\textbf{Lecturer.} Let $\chi_1,\dots,\chi_n$ be square-integrable, linearly independent basis functions in a fixed order. The inner product $\langle f|g\rangle=\int f^*g\,d\mathbf r$ is antilinear in its first argument, the dagger is the conjugate transpose, and the overlap matrix is $S_{ij}=\langle\chi_i|\chi_j\rangle$. A matrix $X$ makes new functions by its columns,
\begin{equation}
\psi_k=\sum_{j=1}^{n}\chi_jX_{jk}. \label{conv}
\end{equation}
Write $S=LL^\dagger$ with $L$ lower triangular and its diagonal positive. I claim that $X=(L^\dagger)^{-1}$ gives the functions of sequential Gram--Schmidt, and that $L_{kk}^2$ is the squared distance of $\chi_k$ from the span of the functions before it.

\textbf{Student.} You have assumed that such an $L$ exists. And Gram--Schmidt handles functions, while a Cholesky routine sees a table of numbers. Why should they agree?

\textbf{Lecturer.} I will build $L$ from Gram--Schmidt, then show that no other $L$ is possible. Let $V_k$ be the span of $\chi_1,\dots,\chi_k$, with $V_0=\{0\}$. For $k=1,2,\dots,n$ define
\begin{equation}
r_k=\chi_k-\sum_{j<k}\psi_j\langle\psi_j|\chi_k\rangle,\qquad
\psi_k=\frac{r_k}{\|r_k\|}. \label{gs}
\end{equation}

\textbf{Student.} The division fails if $r_k$ vanishes.

\textbf{Lecturer.} It cannot vanish. Suppose that $\psi_1,\dots,\psi_{k-1}$ are orthonormal and span $V_{k-1}$; for $k=1$ there is nothing to suppose. If $r_k=0$, then $\chi_k$ lies in $V_{k-1}$, against linear independence. So $\psi_k$ is defined. For $i<k$,
\begin{equation}
\langle\psi_i|r_k\rangle=\langle\psi_i|\chi_k\rangle-\sum_{j<k}\delta_{ij}\langle\psi_j|\chi_k\rangle=0,
\end{equation}
so $\psi_1,\dots,\psi_k$ are orthonormal. They lie in $V_k$, and there are $k$ of them, so they span it. The induction runs to $k=n$.

\textbf{Student.} Where is the matrix factor?

\textbf{Lecturer.} Solve (\ref{gs}) for the old function:
\begin{equation}
\chi_k=\sum_{j\le k}\psi_jR_{jk},\qquad
R_{jk}=\langle\psi_j|\chi_k\rangle\ (j<k),\qquad R_{kk}=\|r_k\|>0. \label{r}
\end{equation}
Set $R_{jk}=0$ for $j>k$, so that $R$ is upper triangular. Insert (\ref{r}) in the overlap and use the orthonormality of the $\psi_j$:
\begin{equation}
S_{ik}=\sum_{j,m}R_{ji}^*\langle\psi_j|\psi_m\rangle R_{mk}
=\sum_jR_{ji}^*R_{jk}=(R^\dagger R)_{ik}.
\end{equation}
With $L=R^\dagger$ this is $S=LL^\dagger$. The factor is lower triangular and its diagonal is positive, so existence is proved.

\textbf{Student.} You have found one factor. My routine might find another.

\textbf{Lecturer.} Suppose $S=LL^\dagger=MM^\dagger$, both lower triangular with positive diagonals. Both are invertible, because their determinants are the products of their diagonals. Put $D=M^{-1}L$. Forward substitution shows that the inverse of a lower triangular matrix is lower triangular, and so is a product of two such matrices. Hence $D$ is lower triangular. Also
\begin{equation}
DD^\dagger=M^{-1}LL^\dagger(M^\dagger)^{-1}=M^{-1}MM^\dagger(M^\dagger)^{-1}=1.
\end{equation}
So $D^{-1}=D^\dagger$. The left side is lower triangular and the right side is upper triangular, which makes $D$ diagonal with entries of modulus 1. But $D_{kk}=L_{kk}/M_{kk}$ is positive. Therefore $D=1$ and $L=M$.

\textbf{Student.} So the positive diagonal does real work. What if I drop it?

\textbf{Lecturer.} Then $D$ may hold any phases $e^{i\phi_k}$. Replacing $L$ by $LD$ leaves $LL^\dagger$ unchanged and changes $(L^\dagger)^{-1}$ to $(L^\dagger)^{-1}D$, since $(D^\dagger)^{-1}=D$. Each $\psi_k$ is multiplied by its own phase. The positive diagonal matches the choice in (\ref{gs}), where we divide by a positive norm.

\textbf{Student.} Now $X$. Why the dagger? I would have tried $L^{-1}$.

\textbf{Lecturer.} Collect the functions in rows. Equation (\ref{r}) reads
\begin{equation}
(\chi_1,\dots,\chi_n)=(\psi_1,\dots,\psi_n)L^\dagger,
\end{equation}
and multiplication from the right by the inverse gives
\begin{equation}
(\psi_1,\dots,\psi_n)=(\chi_1,\dots,\chi_n)X,\qquad X=(L^\dagger)^{-1}. \label{x}
\end{equation}
This is the convention (\ref{conv}). The inverse of an upper triangular matrix is upper triangular, so $\psi_k$ contains $\chi_1,\dots,\chi_k$ and no later function. Orthonormality in matrix form is
\begin{equation}
X^\dagger SX=L^{-1}LL^\dagger(L^\dagger)^{-1}=1. \label{on}
\end{equation}

\textbf{Student.} And my $L^{-1}$?

\textbf{Lecturer.} Test it on two real normalised functions with overlap $t$, where $0<|t|<1$. With $q=\sqrt{1-t^2}$,
\begin{equation}
L=\begin{pmatrix}1&0\\t&q\end{pmatrix},\qquad
L^{-1}=\begin{pmatrix}1&0\\-t/q&1/q\end{pmatrix}.
\end{equation}
If the columns of $L^{-1}$ are used as coefficients, the two new functions have the overlap
\begin{equation}
\frac1q\left(t-\frac tq\right)=\frac{t(q-1)}{q^2},
\end{equation}
which is not zero, because $q<1$. The columns of $(L^\dagger)^{-1}$ are $(1,0)$ and $(-t/q,1/q)$. They give $\chi_1$ and $(\chi_2-t\chi_1)/q$, the Gram--Schmidt pair.

\textbf{Student.} What does this do for the closed-shell equations?

\textbf{Lecturer.} In a finite basis they read $FC=SC\varepsilon$, with $F$ the Fock matrix, $C$ the orbital coefficients and $\varepsilon$ the diagonal matrix of orbital energies. Put $C=XC'$ and multiply from the left by $X^\dagger$. By (\ref{on}),
\begin{equation}
F'C'=C'\varepsilon,\qquad F'=X^\dagger FX.
\end{equation}
Since $X^\dagger$ is invertible, the step can be reversed, and the two problems have the same orbital energies.

\textbf{Student.} Fine. Next, the distance. A diagonal element of a matrix factor does not look like a distance to me.

\textbf{Lecturer.} By (\ref{r}), $L_{kk}=\|r_k\|$. Let $p_k=\chi_k-r_k$, which by (\ref{gs}) lies in $V_{k-1}$. Take any competitor $v$ in $V_{k-1}$ and split
\begin{equation}
\chi_k-v=r_k+(p_k-v).
\end{equation}
The bracket lies in $V_{k-1}$ and $r_k$ is orthogonal to that space, so the cross terms vanish:
\begin{equation}
\|\chi_k-v\|^2=\|r_k\|^2+\|p_k-v\|^2\ge\|r_k\|^2.
\end{equation}
Equality holds for $v=p_k$ and for no other $v$. Thus
\begin{equation}
L_{kk}^2=\min_{v\in V_{k-1}}\|\chi_k-v\|^2. \label{dist}
\end{equation}

\textbf{Student.} Can I get that number without running Gram--Schmidt?

\textbf{Lecturer.} Yes, from determinants. Let $S_k$ and $L_k$ be the leading $k\times k$ blocks, with $\det S_0=1$. For $i,j\le k$,
\begin{equation}
S_{ij}=\sum_{m\le\min(i,j)}L_{im}L_{jm}^*,
\end{equation}
because the factors vanish for larger $m$. Every index in the sum is at most $k$, so $S_k=L_kL_k^\dagger$. The determinant of a triangular matrix is the product of its diagonal, hence
\begin{equation}
\det S_k=\prod_{m=1}^{k}L_{mm}^2,\qquad
L_{kk}^2=\frac{\det S_k}{\det S_{k-1}}. \label{ratio}
\end{equation}
Together with (\ref{dist}), this completes the claim.

\textbf{Student.} Let me attack it with a long chain. If each function overlaps with its neighbours alone, $S$ is banded. Surely $X$ is banded too?

\textbf{Lecturer.} $L$ is, but $X$ need not be. Suppose $S_{ij}=0$ whenever $|i-j|>b$. By (\ref{r}), $L_{ij}=\langle\chi_i|\psi_j\rangle$ for $i>j$, and $\psi_j$ lies in $V_j$. If $i-j>b$, then $\chi_i$ is orthogonal to each of $\chi_1,\dots,\chi_j$, so $L_{ij}=0$. For $X$ we need an example. Take a model semiconductor wire along $z$ with a row of hydrogen-like donors at $z=ka$, $k=1,\dots,n$, and one basis function on each:
\begin{equation}
\chi_k=g(x,y)f(z-ka),\qquad
f(z)=\begin{cases}a^{-1/2}\cos(\pi z/2a),&|z|\le a,\\0,&|z|>a.\end{cases}
\end{equation}
The transverse factor $g$ is real, normalised and common to all sites. The shape of $f$ is a choice of basis and is a premise of the model.

\textbf{Student.} Are these functions independent? You used that.

\textbf{Lecturer.} Let $\sum_kc_k\chi_k=0$. Between $z=0$ and $z=a$ the function $\chi_1$ is the one member that does not vanish, so $c_1=0$. Between $a$ and $2a$ the same argument then gives $c_2=0$, and so on along the chain. As for the overlaps, $\int_{-a}^{a}\cos^2(\pi z/2a)\,dz=a$ gives $S_{kk}=1$. Second neighbours share no interval, so their overlap is zero. For first neighbours,
\begin{equation}
s=\frac1a\int_0^a\cos\frac{\pi z}{2a}\,\cos\frac{\pi(z-a)}{2a}\,dz
=\frac1{2a}\int_0^a\sin\frac{\pi z}{a}\,dz=\frac1\pi. \label{s}
\end{equation}
The spacing has dropped out, and $S$ is tridiagonal with 1 on the diagonal and $s$ beside it.

\textbf{Student.} Then run Gram--Schmidt on it.

\textbf{Lecturer.} Write $d_k=L_{kk}^2=\|r_k\|^2$. Since $\chi_k$ is orthogonal to $V_{k-2}$, the sum in (\ref{gs}) keeps the term $j=k-1$ alone. The residual $r_{k-1}$ is $\chi_{k-1}$ plus a function in $V_{k-2}$, so $\langle r_{k-1}|\chi_k\rangle=s$. With $\psi_{k-1}=r_{k-1}/\sqrt{d_{k-1}}$ we get, for $k\ge2$,
\begin{equation}
r_k=\chi_k-\frac{s}{d_{k-1}}\,r_{k-1},\qquad
d_k=1-\frac{s^2}{d_{k-1}},\qquad d_1=1. \label{rec}
\end{equation}
The second formula follows because the removed part has squared norm $s^2/d_{k-1}$. Let $D_k=\det S_k$. By (\ref{ratio}), $d_k=D_k/D_{k-1}$, and the recursion becomes
\begin{equation}
D_k=D_{k-1}-s^2D_{k-2},\qquad D_0=D_1=1. \label{drec}
\end{equation}

\textbf{Student.} Each step subtracts something. For a long enough chain, won't $d_k$ sink to zero?

\textbf{Lecturer.} Solve it and see. Here $0<s<1/2$, so there is a $\mu>0$ with $2s\cosh\mu=1$. Then
\begin{equation}
D_k=s^k\,\frac{\sinh((k+1)\mu)}{\sinh\mu}. \label{closed}
\end{equation}
The starting values are right: $D_0=1$ and $D_1=2s\cosh\mu=1$. The recursion holds as well, because
\begin{equation}
D_k+s^2D_{k-2}=s^k\,\frac{\sinh((k+1)\mu)+\sinh((k-1)\mu)}{\sinh\mu}
=s^k\,\frac{2\cosh\mu\,\sinh(k\mu)}{\sinh\mu}=D_{k-1}.
\end{equation}
The ratio of successive determinants is
\begin{equation}
d_k=s\,\frac{\sinh((k+1)\mu)}{\sinh(k\mu)}=s\left[\cosh\mu+\sinh\mu\,\coth(k\mu)\right].
\end{equation}
The hyperbolic cotangent falls towards 1 from above as $k$ grows. So $d_k$ falls with $k$ but stays above
\begin{equation}
d_\infty=s\,e^{\mu}=\frac{1+\sqrt{1-4s^2}}2. \label{inf}
\end{equation}

\textbf{Student.} And the band of $X$?

\textbf{Lecturer.} Iterate the first formula in (\ref{rec}). Going down from $\chi_k$ to $\chi_j$ multiplies the coefficient by $-s/d_m$ for $m=k-1,\dots,j$, and the product of these $d_m$ is $D_{k-1}/D_{j-1}$. Dividing by $\sqrt{d_k}$ to normalise gives
\begin{equation}
X_{jk}=(-s)^{k-j}\,\frac{D_{j-1}}{\sqrt{D_{k-1}D_k}},\qquad j\le k. \label{xjk}
\end{equation}
No entry on or above the diagonal vanishes, so $X$ fills its upper triangle. Far along the chain, one step back from $\chi_k$ multiplies the coefficient by $-s/d_{k-1}$, which tends to $-s/d_\infty=-e^{-\mu}$.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Take $n=$ 40 donors. From (\ref{s}), $s=$ 0.3183. The squared distances are

\begin{center}
\begin{tabular}{ll}
$k$ & $L_{kk}^2$\\
2 & 0.898679\\
3 & 0.887255\\
4 & 0.885804\\
40 & 0.885589
\end{tabular}
\end{center}

The limit (\ref{inf}) is 0.885589. The last function therefore lies at a distance of 0.9411 from the span of all the earlier ones, in units of its own norm. In $\psi_4$ the coefficient of $\chi_1$ is $X_{14}=$ −0.0430, although $\chi_1$ and $\chi_4$ do not overlap. The limiting factor per step back is −0.3594.

\textbf{Student.} But the determinant of the whole matrix is 0.00890. Doesn't a falling determinant say that the last functions are becoming dependent on the others?

\textbf{Lecturer.} By (\ref{ratio}) it is a product of 40 squared distances. For $k\ge2$ each of them is at most $d_2<1$, so $D_n\le d_2^{\,n-1}$ tends to zero as the chain grows. Yet each new function keeps a squared distance above $d_\infty$ from its predecessors. The squared distance is the ratio of successive determinants, and the square root of that ratio is what Cholesky puts on the diagonal of $L$.

While the determinant $D_n$ keeps falling as the chain grows, the squared distance $d_n$ of the last function soon levels off; both are plotted here on a logarithmic scale against the number of donors $n$, with the neighbour overlap fixed at $s=$ 0.3183. The line for $D_n$ is almost straight, because each new donor multiplies the determinant by nearly the same factor $d_n$. The curves are drawn through all values of $n$ to guide the eye, but only whole numbers belong to a chain.

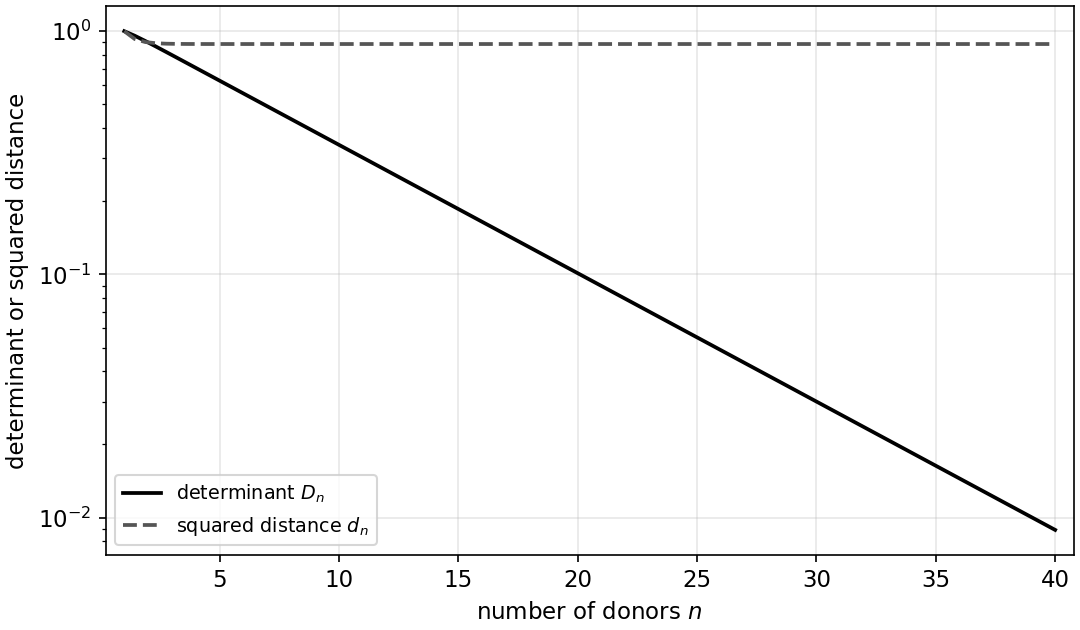

